# The Slater–Koster table from rotation of real harmonics

A tight-binding Hamiltonian is built from hopping elements, the matrix elements between orbitals on two different atoms. The Slater–Koster table expresses each of them through the direction of the bond and a few bond integrals that depend on its length. We first solve the problem for a bond along the $z$ axis, then turn the bond into a general direction with Wigner rotation matrices, and finally multiply out the result for $s$, $p$ and $d$ orbitals.

## 1. Premises and conventions

**Geometry.** Atom A sits at the origin and atom B at $\boldsymbol\rho=\rho\,\mathbf w$. In right-handed crystal axes $\mathbf e_x,\mathbf e_y,\mathbf e_z$, the unit vector from A to B is

$$\mathbf w=(l,m,n)=(\sin\theta\cos\varphi,\ \sin\theta\sin\varphi,\ \cos\theta),$$

so that $l^2+m^2+n^2=1$. The letters $l,m,n$ are reserved for these direction cosines. Orbital angular momentum is labelled $L$ and its $z$ component $M$. Vectors are columns, and $T$ denotes the transpose.

**Orbitals.** Each orbital is a real radial function times a real spherical harmonic,

$$\chi_{La}(\mathbf r)=f_L(r)\,S_{La}(\hat{\mathbf r}),$$

where $\hat{\mathbf r}=\mathbf r/r$. All $2L+1$ orbitals of a shell share one radial function, which may differ between the atoms. The orbitals of both atoms refer to the same crystal axes.

**Hamiltonian.** We adopt the two-centre model, in which the hopping is a matrix element of the kinetic energy plus one real, spherically symmetric, spin-independent potential on each of the two atoms:

$$H_{\boldsymbol\rho}=-\frac{\hbar^2\nabla^2}{2m_e}+\Phi_A(r)+\Phi_B(|\mathbf r-\boldsymbol\rho|).$$

The quantity to be found is

$$E_{a,b}(\boldsymbol\rho)=\int\chi^A_{La}(\mathbf r)\,H_{\boldsymbol\rho}\,\chi^B_{L'b}(\mathbf r-\boldsymbol\rho)\,d^3r.\tag{1}$$

The first index belongs to the atom at the origin. These premises set the range of validity of the table.

## 2. Real harmonics

Let $Y_{LM}$ be the orthonormal complex harmonics with the Condon–Shortley phase, for which $Y_{LM}^*=(-1)^MY_{L,-M}$. Define $S_{L0}=Y_{L0}$ and, for $\mu>0$,

$$S_{L\mu}=\frac{Y_{L,-\mu}+(-1)^\mu Y_{L\mu}}{\sqrt2},\qquad S_{L,-\mu}=i\,\frac{Y_{L,-\mu}-(-1)^\mu Y_{L\mu}}{\sqrt2}.\tag{2}$$

These functions are real. The first varies as the cosine of $\mu$ times the azimuth, and the second as the sine. The labels $a$, $b$ and $\mu$ all run over this real basis.

The change of basis is described by the matrix

$$C_{aM}=\langle S_{La}|Y_{LM}\rangle,$$

whose entries are the complex conjugates of the coefficients in (2). It connects two orthonormal bases and is therefore unitary.

For $L=1$, the labels $\mu=1,-1,0$ give $p_x,p_y,p_z$. For $L=2$, each harmonic is a quadratic form:

$$S_{1i}=\sqrt{\frac{3}{4\pi}}\;\mathbf e_i\cdot\hat{\mathbf r},\qquad S_{2a}=\sqrt{\frac{15}{8\pi}}\;\hat{\mathbf r}^TQ_a\hat{\mathbf r}.\tag{3}$$

Here $i=x,y,z$, and the $3\times3$ matrices $Q_a$ are as follows, with $\mathbb 1$ the unit matrix.

| Orbital $a$ | $\mu$ | $Q_a$ |
|---|---|---|
| $xy$ | $-2$ | $(\mathbf e_x\mathbf e_y^T+\mathbf e_y\mathbf e_x^T)/\sqrt2$ |
| $yz$ | $-1$ | $(\mathbf e_y\mathbf e_z^T+\mathbf e_z\mathbf e_y^T)/\sqrt2$ |
| $zx$ | $1$ | $(\mathbf e_z\mathbf e_x^T+\mathbf e_x\mathbf e_z^T)/\sqrt2$ |
| $x^2-y^2$ | $2$ | $(\mathbf e_x\mathbf e_x^T-\mathbf e_y\mathbf e_y^T)/\sqrt2$ |
| $3z^2-r^2$ | $0$ | $(3\mathbf e_z\mathbf e_z^T-\mathbb 1)/\sqrt6$ |

These matrices are symmetric and traceless, and they obey $\operatorname{tr}(Q_aQ_b)=\delta_{ab}$. Symmetric traceless $3\times3$ matrices form a five-dimensional space, so the $Q_a$ are an orthonormal basis of it. Any such matrix $X$ has the expansion $X=\sum_aQ_a\operatorname{tr}(Q_aX)$.

## 3. A bond along the z axis

Put B at $\rho\,\mathbf e_z$ and call the Hamiltonian $H_0$. Two symmetries fix the form of the hopping matrix.

**Rotation about the bond.** Both centres lie on the $z$ axis, so $H_0$ commutes with $\hat L_z$. An orbital with angular part $Y_{LM}$ on either atom is an eigenfunction of $\hat L_z$ with eigenvalue $\hbar M$. Hence

$$0=\langle A,LM|[\hat L_z,H_0]|B,L'M'\rangle=\hbar(M-M')\langle A,LM|H_0|B,L'M'\rangle.$$

The element vanishes for $M\ne M'$. Call its value $v_M$ when $M=M'$.

**Reflection in a plane containing the bond.** The mirror $y\to-y$ leaves $H_0$ and both centres unchanged. It reverses the azimuth and so turns $Y_{LM}$ into $(-1)^MY_{L,-M}$. The sign appears once for each orbital and cancels, which gives $v_M=v_{-M}$.

Now pass to the real basis with (2). For $\mu>0$, two cosine orbitals have the element $(v_{-\mu}+v_\mu)/2=v_\mu$, and so do two sine orbitals. A cosine orbital on A and a sine orbital on B have the element $i(v_{-\mu}-v_\mu)/2=0$. Therefore

$$E_{\mu,\mu'}(\rho\,\mathbf e_z)=\delta_{\mu\mu'}\,V_{LL'|\mu|}(\rho),\qquad|\mu|\le\min(L,L').\tag{4}$$

The **bond integrals** $V_{LL'|\mu|}=v_{|\mu|}$ are real, because the integrand of (1) is real. They are named $\sigma$, $\pi$ and $\delta$ for $|\mu|=0,1,2$. A $p$–$d$ pair thus has two of them, $V_{pd\sigma}$ and $V_{pd\pi}$, and a $d$–$d$ pair has three. Their signs refer to the first orbital at the origin and the second on the positive $z$ axis.

## 4. Wigner matrices in the real basis

We use active rotations. Rotate first by $\theta$ about $y$ and then by $\varphi$ about the fixed $z$ axis. The $3\times3$ matrix $\Omega$ of this rotation has the columns

$$\Omega\mathbf e_x=\mathbf u=(\cos\theta\cos\varphi,\ \cos\theta\sin\varphi,\ -\sin\theta),$$

$$\Omega\mathbf e_y=\mathbf v=(-\sin\varphi,\ \cos\varphi,\ 0),\qquad\Omega\mathbf e_z=\mathbf w.$$

It carries the $z$ axis onto the bond. The three columns are orthonormal, so

$$\mathbf u\mathbf u^T+\mathbf v\mathbf v^T=\mathbb 1-\mathbf w\mathbf w^T.\tag{5}$$

On functions, the rotation acts through the unitary operator

$$(U\psi)(\mathbf r)=\psi(\Omega^T\mathbf r),\qquad U=e^{-i\varphi\hat L_z/\hbar}\,e^{-i\theta\hat L_y/\hbar}.$$

Since $U$ commutes with $\hat{\mathbf L}^2$, it maps each shell onto itself. Its matrix within a shell is the unitary Wigner matrix $D^L_{M'M}=\langle Y_{LM'}|U|Y_{LM}\rangle$. Inserting the complex basis on both sides of $U$ gives its matrix in the real basis:

$$R^L_{a\mu}=\langle S_{La}|U|S_{L\mu}\rangle=\sum_{M',M}C_{aM'}D^L_{M'M}C^*_{\mu M},\qquad R^L=CD^LC^\dagger.\tag{6}$$

As a product of unitary matrices, $R^L$ is unitary. It is also real, because a rotated real function is real and each entry is then the integral of a product of real functions. A real unitary matrix is orthogonal, so its inverse is its transpose. The expansion of a rotated harmonic and the inverse expansion therefore read

$$US_{L\mu}=\sum_aS_{La}R^L_{a\mu},\qquad S_{La}=\sum_\mu R^L_{a\mu}\,US_{L\mu}.\tag{7}$$

The functions $US_{L\mu}$ are the harmonics aligned with the bond. Row $a$ of $R^L$ lists how much of each of them the crystal orbital $a$ contains. The same relations hold for the full orbitals $\chi$, since the radial function is common to the shell and unchanged by rotation.

## 5. The general two-centre formula

Apply $U$ to the whole arrangement of Section 3. The Laplacian is invariant under rotation, and both potentials are spherical about their own centres. Rotating the Hamiltonian thus amounts to moving B from $\rho\,\mathbf e_z$ to $\boldsymbol\rho$:

$$UH_0U^{-1}=H_{\boldsymbol\rho}.$$

An orbital $\chi(\mathbf r-\rho\,\mathbf e_z)$ on B becomes

$$\chi(\Omega^T\mathbf r-\rho\,\mathbf e_z)=\chi\big(\Omega^T(\mathbf r-\boldsymbol\rho)\big)=(U\chi)(\mathbf r-\boldsymbol\rho),$$

which is the bond-aligned orbital centred on the new position of B. A unitary transformation of the operator and both states preserves a matrix element. The elements of $H_{\boldsymbol\rho}$ between bond-aligned orbitals are therefore those of (4).

Expand both orbitals of (1) with the second relation in (7). This gives a double sum of $R^L_{a\mu}R^{L'}_{b\mu'}\,\delta_{\mu\mu'}V_{LL'|\mu|}$, and the Kronecker delta removes one summation:

$$\boxed{E_{a,b}=\sum_{|\mu|\le\min(L,L')}R^L_{a\mu}\,R^{L'}_{b\mu}\,V_{LL'|\mu|}}\tag{8}$$

The direction of the bond enters through the rotation matrices and its length through the bond integrals.

In matrix form, (8) is $E=R^LV(R^{L'})^T$, where $V$ is the rectangular matrix (4). Orthogonality of the two rotation matrices gives $\operatorname{tr}(E^TE)=\operatorname{tr}(V^TV)$, that is,

$$\sum_{a,b}E_{a,b}^2=\sum_{|\mu|\le\min(L,L')}V_{LL'|\mu|}^2.\tag{9}$$

Turning a bond of fixed length redistributes the hopping among the orbitals and conserves the sum of its squares.

## 6. The rotation matrices for s, p and d shells

The entries of $R^L$ can be read off from the first relation in (7) by rotating the polynomials (3).

**The s shell.** The harmonic is a constant, so $R^0=1$.

**The p shell.** Rotation turns $\mathbf e_x\cdot\hat{\mathbf r}$ into $\mathbf e_x\cdot\Omega^T\hat{\mathbf r}=\mathbf u\cdot\hat{\mathbf r}$, and likewise gives $\mathbf v$ for $y$ and $\mathbf w$ for $z$. In the order $x,y,z$ we have $R^1=\Omega$, or

$$R^1_{i,0}=w_i,\qquad R^1_{i,1}=u_i,\qquad R^1_{i,-1}=v_i.\tag{10}$$

**The d shell.** Rotation turns the quadratic form with matrix $Q_\mu$ into the one with matrix $\Omega Q_\mu\Omega^T$. This matrix is again symmetric and traceless, so the expansion of Section 2 applies:

$$R^2_{a\mu}=\operatorname{tr}(Q_a\,\Omega Q_\mu\Omega^T).$$

The superscript on $R$ is the shell label. To form $\Omega Q_\mu\Omega^T$, replace $\mathbf e_x,\mathbf e_y,\mathbf e_z$ by $\mathbf u,\mathbf v,\mathbf w$ in the table of Section 2. For $\mu=0,1,-1$ the results are

$$\frac{3\mathbf w\mathbf w^T-\mathbb 1}{\sqrt6},\qquad\frac{\mathbf w\mathbf u^T+\mathbf u\mathbf w^T}{\sqrt2},\qquad\frac{\mathbf v\mathbf w^T+\mathbf w\mathbf v^T}{\sqrt2}.$$

Define one vector and one scalar for each $d$ orbital,

$$\mathbf g_a=Q_a\mathbf w,\qquad q_a=\mathbf w\cdot\mathbf g_a.$$

Because $Q_a$ is symmetric and traceless, the three traces reduce to

$$R^2_{a,0}=\sqrt{\tfrac32}\,q_a,\qquad R^2_{a,1}=\sqrt2\,\mathbf u\cdot\mathbf g_a,\qquad R^2_{a,-1}=\sqrt2\,\mathbf v\cdot\mathbf g_a.\tag{11}$$

The contribution of the columns $\mu=\pm2$ will follow from orthogonality. Multiplying each $Q_a$ by $(l,m,n)$ gives:

| Orbital $a$ | $\mathbf g_a$ | $q_a$ |
|---|---|---|
| $xy$ | $(m,l,0)/\sqrt2$ | $\sqrt2\,lm$ |
| $yz$ | $(0,n,m)/\sqrt2$ | $\sqrt2\,mn$ |
| $zx$ | $(n,0,l)/\sqrt2$ | $\sqrt2\,nl$ |
| $x^2-y^2$ | $(l,-m,0)/\sqrt2$ | $(l^2-m^2)/\sqrt2$ |
| $3z^2-r^2$ | $(-l,-m,2n)/\sqrt6$ | $(3n^2-1)/\sqrt6$ |

## 7. Building the table

### Pairs with an s orbital

The sum (8) has the single term $\mu=0$, so

$$E_{s,s}=V_{ss\sigma},\qquad E_{s,i}=w_iV_{sp\sigma},\qquad E_{s,a}=\sqrt{\tfrac32}\,q_aV_{sd\sigma}.\tag{12}$$

### Two p orbitals

By (10), the $\sigma$ coefficient is $w_iw_j$. The $\pi$ coefficient is $u_iu_j+v_iv_j$, which (5) turns into $\delta_{ij}-w_iw_j$. Thus

$$E_{i,j}=w_iw_jV_{pp\sigma}+(\delta_{ij}-w_iw_j)V_{pp\pi}.\tag{13}$$

For $i=x$ and $j=y$ this is

$$\boxed{E_{x,y}=lm\,(V_{pp\sigma}-V_{pp\pi})}$$

### A p orbital and a d orbital

By (10) and (11), the $\sigma$ coefficient is $\sqrt{3/2}\,w_iq_a$. The $\pi$ coefficient is component $i$ of the vector $\sqrt2\,(\mathbf u\mathbf u^T+\mathbf v\mathbf v^T)\mathbf g_a$, and (5) makes this vector $\sqrt2\,(\mathbf g_a-q_a\mathbf w)$. Collect the three elements of one $d$ orbital into $\mathbf E_a=(E_{x,a},E_{y,a},E_{z,a})$. Then

$$\mathbf E_a=\sqrt{\tfrac32}\,q_a\,\mathbf w\,V_{pd\sigma}+\sqrt2\,(\mathbf g_a-q_a\mathbf w)\,V_{pd\pi}.\tag{14}$$

The $\sigma$ part points along the bond and the $\pi$ part is perpendicular to it. Equation (14) is linear in $Q_a$, so it also holds for any real combination of $d$ orbitals, with the corresponding combination of matrices.

### Two d orbitals

By (11), the $\sigma$ coefficient is $\tfrac32q_aq_b$. With (5), the $\pi$ coefficient is

$$2\,\mathbf g_a^T(\mathbf u\mathbf u^T+\mathbf v\mathbf v^T)\mathbf g_b=2(\mathbf g_a\cdot\mathbf g_b-q_aq_b).$$

Orthogonality states that $\sum_\mu R^2_{a\mu}R^2_{b\mu}=\delta_{ab}$, so the $\sigma$, $\pi$ and $\delta$ coefficients add up to $\delta_{ab}$. Subtracting the first two gives the third:

$$E_{a,b}=\tfrac32q_aq_bV_{dd\sigma}+2(\mathbf g_a\cdot\mathbf g_b-q_aq_b)V_{dd\pi}+\left(\delta_{ab}-2\,\mathbf g_a\cdot\mathbf g_b+\tfrac12q_aq_b\right)V_{dd\delta}.\tag{15}$$

For $a=b=xy$ we have $q_a^2=2l^2m^2$ and $\mathbf g_a\cdot\mathbf g_a=(l^2+m^2)/2$. The $\delta$ coefficient is $1-l^2-m^2+l^2m^2=n^2+l^2m^2$, and

$$\boxed{E_{xy,xy}=3l^2m^2V_{dd\sigma}+(l^2+m^2-4l^2m^2)V_{dd\pi}+(n^2+l^2m^2)V_{dd\delta}}$$

### Further entries

Equations (12)–(15) contain the whole table for $s$, $p$ and $d$ shells. The vectors $\mathbf u$ and $\mathbf v$ have dropped out, so the choice of axes perpendicular to the bond has no effect on the result. Substituting $\mathbf g_a$ and $q_a$ gives, for example, these coefficients of the bond integrals:

| Element | $\sigma$ | $\pi$ | $\delta$ |
|---|---|---|---|
| $E_{s,xy}$ | $\sqrt3\,lm$ | – | – |
| $E_{x,x}$ | $l^2$ | $1-l^2$ | – |
| $E_{x,xy}$ | $\sqrt3\,l^2m$ | $m(1-2l^2)$ | – |
| $E_{x,yz}$ | $\sqrt3\,lmn$ | $-2lmn$ | – |
| $E_{x,x^2-y^2}$ | $\tfrac{\sqrt3}{2}l(l^2-m^2)$ | $l(1-l^2+m^2)$ | – |
| $E_{z,3z^2-r^2}$ | $\tfrac12n(3n^2-1)$ | $\sqrt3\,n(1-n^2)$ | – |
| $E_{xy,yz}$ | $3lm^2n$ | $ln(1-4m^2)$ | $ln(m^2-1)$ |

### Reversing the order of the orbitals

Replacing $\mathbf w$ by $-\mathbf w$ reverses $\mathbf g_a$ and leaves $q_a$ unchanged. Each of (12)–(15) then acquires the factor $(-1)^{L+L'}$. The Hamiltonian is real and symmetric, so exchanging the two orbitals and shifting the origin to B gives

$$E^{BA}_{b,a}(\mathbf w)=E^{AB}_{a,b}(-\mathbf w)=(-1)^{L+L'}E^{AB}_{a,b}(\mathbf w).$$

The first superscript names the atom at the origin, and the argument points from it to the other atom. A $d$–$p$ element is thus minus the expression (14), with $\mathbf w$ pointing from the $d$ atom to the $p$ atom and the same $V_{pd\sigma}$ and $V_{pd\pi}$.

## 8. Illustration: Ti–O hopping with tilted octahedra

### The model

Consider a model perovskite of composition CaTiO₃ built from rigid, regular TiO₆ octahedra that share corners. We treat one Ti–O–Ti link, with the Ti–Ti line along $x$. The first octahedron is tilted by $+\alpha$ about $z$ and the second by $-\alpha$. Rigidity keeps the Ti–O length, and hence the bond integrals, fixed.

The assumed parameters are a tilt $\alpha$ of 10°, a bond integral $V_{pd\sigma}$ of −2.4 eV and a bond integral $V_{pd\pi}$ of 1.0 eV. All results below belong to this model.

Put the shared oxygen at the origin and write $c=\cos\alpha$ and $s=\sin\alpha$. The directions from it to the two titanium atoms are

$$\mathbf w_1=(-c,-s,0),\qquad\mathbf w_2=(c,-s,0).$$

The Ti–O–Ti angle is $\pi-2\alpha$, or 160°.

### Hopping in crystal axes

For the bond to the second titanium, set $(l,m,n)=(c,-s,0)$ in (14). Seven of the fifteen elements vanish. The other eight are:

| Element | $\sigma$ coefficient | $\pi$ coefficient | Untilted (eV) | Tilted (eV) |
|---|---|---|---|---|
| $E_{x,xy}$ | $-\sqrt3\,c^2s$ | $s\cos2\alpha$ | 0 | 0.863 |
| $E_{y,xy}$ | $\sqrt3\,cs^2$ | $c\cos2\alpha$ | 1.000 | 0.802 |
| $E_{z,yz}$ | 0 | $-s$ | 0 | -0.174 |
| $E_{z,zx}$ | 0 | $c$ | 1.000 | 0.985 |
| $E_{x,x^2-y^2}$ | $\tfrac{\sqrt3}{2}c\cos2\alpha$ | $2cs^2$ | -2.078 | -1.864 |
| $E_{y,x^2-y^2}$ | $-\tfrac{\sqrt3}{2}s\cos2\alpha$ | $2c^2s$ | 0 | 0.676 |
| $E_{x,3z^2-r^2}$ | $-c/2$ | 0 | 1.200 | 1.182 |
| $E_{y,3z^2-r^2}$ | $s/2$ | 0 | 0 | -0.208 |

The tilt switches on four elements. In both numerical columns the squares add up to $V_{pd\sigma}^2+2V_{pd\pi}^2$, which is 7.76 eV², as (9) requires.

### Hopping in the axes of the octahedra

To separate the bending of the link from the turning of each octahedron, let the $d$ orbitals follow their own octahedron. The local axes are $\mathbf e_z$ together with

$$\mathbf x'_1=(c,s,0),\quad\mathbf y'_1=(-s,c,0),\qquad\mathbf x'_2=(c,-s,0),\quad\mathbf y'_2=(s,c,0).$$

Then $\mathbf w_k=\eta_k\mathbf x'_k$, with $\eta_1=-1$ and $\eta_2=+1$. We call the orbitals $x'y'$, $y'z$ and $zx'$ the $t_{2g}$ set, and $3x'^2-r^2$ and $y'^2-z^2$ the $e_g$ set. Their matrices $Q$ are those of Section 2 with the corresponding local axes inserted. Equation (14) gives, on titanium $k$:

| Orbital | Label | $\mathbf g$ | $q$ | $\mathbf E$ |
|---|---|---|---|---|
| $3x'^2-r^2$ | $\sigma$ | $2\eta_k\mathbf x'_k/\sqrt6$ | $2/\sqrt6$ | $\eta_kV_{pd\sigma}\,\mathbf x'_k$ |
| $x'y'$ | $\parallel$ | $\eta_k\mathbf y'_k/\sqrt2$ | 0 | $\eta_kV_{pd\pi}\,\mathbf y'_k$ |
| $zx'$ | $\perp$ | $\eta_k\mathbf e_z/\sqrt2$ | 0 | $\eta_kV_{pd\pi}\,\mathbf e_z$ |

The orbitals $y'z$ and $y'^2-z^2$ have $\mathbf g=0$ and do not couple to this oxygen.

### From titanium to titanium

Assume that the orbitals of the link are orthonormal, that the three oxygen $p$ orbitals share one energy $\varepsilon_p$, and that there is no direct Ti–Ti hopping. Let $T_k$ be the matrix whose columns are the vectors $\mathbf E$ of titanium $k$, and let $h_k$ be its on-site matrix. At energy $\varepsilon$, the amplitudes $\psi_p$ on oxygen and $\psi_k$ on titanium obey

$$(\varepsilon-\varepsilon_p)\psi_p=T_1\psi_1+T_2\psi_2,\qquad(\varepsilon-h_k)\psi_k=T_k^T\psi_p.$$

For $\Delta=\varepsilon-\varepsilon_p\ne0$, solve the first equation for $\psi_p$ and insert it into the second:

$$(\varepsilon-h_1)\psi_1=\frac{T_1^TT_1}{\Delta}\psi_1+\frac{T_1^TT_2}{\Delta}\psi_2.$$

The last term defines the effective Ti–Ti hopping $t=T_1^TT_2/\Delta$. Each of its entries is a scalar product of two vectors $\mathbf E$, divided by $\Delta$. We need $\eta_1\eta_2=-1$ and

$$\mathbf x'_1\cdot\mathbf x'_2=\mathbf y'_1\cdot\mathbf y'_2=\cos2\alpha,\qquad\mathbf x'_1\cdot\mathbf y'_2=-\mathbf y'_1\cdot\mathbf x'_2=\sin2\alpha.$$

With rows for the first titanium and columns for the second, both in the order $\sigma,\parallel,\perp$,

$$t=\frac1\Delta\begin{pmatrix}-V_{pd\sigma}^2\cos2\alpha&-V_{pd\sigma}V_{pd\pi}\sin2\alpha&0\\V_{pd\sigma}V_{pd\pi}\sin2\alpha&-V_{pd\pi}^2\cos2\alpha&0\\0&0&-V_{pd\pi}^2\end{pmatrix}.\tag{16}$$

At an assumed energy $\Delta$ of 5 eV above the oxygen level, (16) gives:

| Channel | Untilted (eV) | Tilted (eV) |
|---|---|---|
| $t_{\sigma\sigma}$ | -1.152 | -1.083 |
| $t_{\parallel\parallel}$ | -0.200 | -0.188 |
| $t_{\perp\perp}$ | -0.200 | -0.200 |
| $t_{\sigma\parallel}=-t_{\parallel\sigma}$ | 0 | 0.164 |

The $\perp$ channel passes through the oxygen $p_z$ orbital, which lies along the tilt axis, and is unchanged. The $\sigma$ and $\parallel$ channels each lose the fraction $1-\cos2\alpha$ of their magnitude, here 6.03 %, an effect of second order in $\alpha$. The coupling between the $e_g$ orbital $3x'^2-r^2$ on one titanium and the $t_{2g}$ orbital $x'y'$ on the other vanishes for the straight link and grows in first order in $\alpha$. At the assumed tilt its magnitude is 0.874 times that of $t_{\parallel\parallel}$.

At what tilt does this $e_g$–$t_{2g}$ coupling overtake the hopping in the $\parallel$ channel? The plot shows the magnitudes of the entries of (16) against $\alpha$, at fixed $V_{pd\sigma}$ of −2.4 eV, $V_{pd\pi}$ of 1.0 eV and $\Delta$ of 5 eV. While $|t_{\perp\perp}|$ stays constant and $|t_{\sigma\sigma}|$ and $|t_{\parallel\parallel}|$ fall as $\cos2\alpha$, the coupling $|t_{\sigma\parallel}|$ rises as $\sin2\alpha$ and passes $|t_{\parallel\parallel}|$ where $\tan2\alpha=|V_{pd\pi}/V_{pd\sigma}|$, at 11.3°, just beyond the assumed tilt.

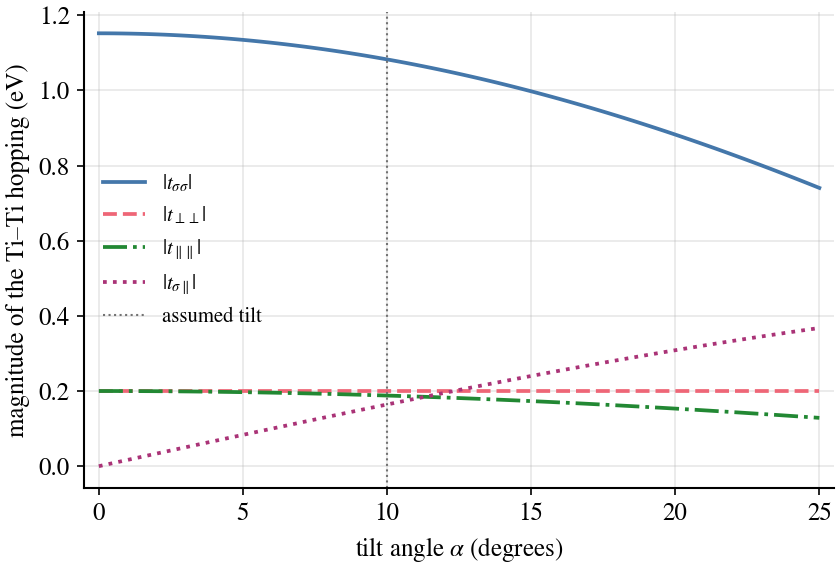

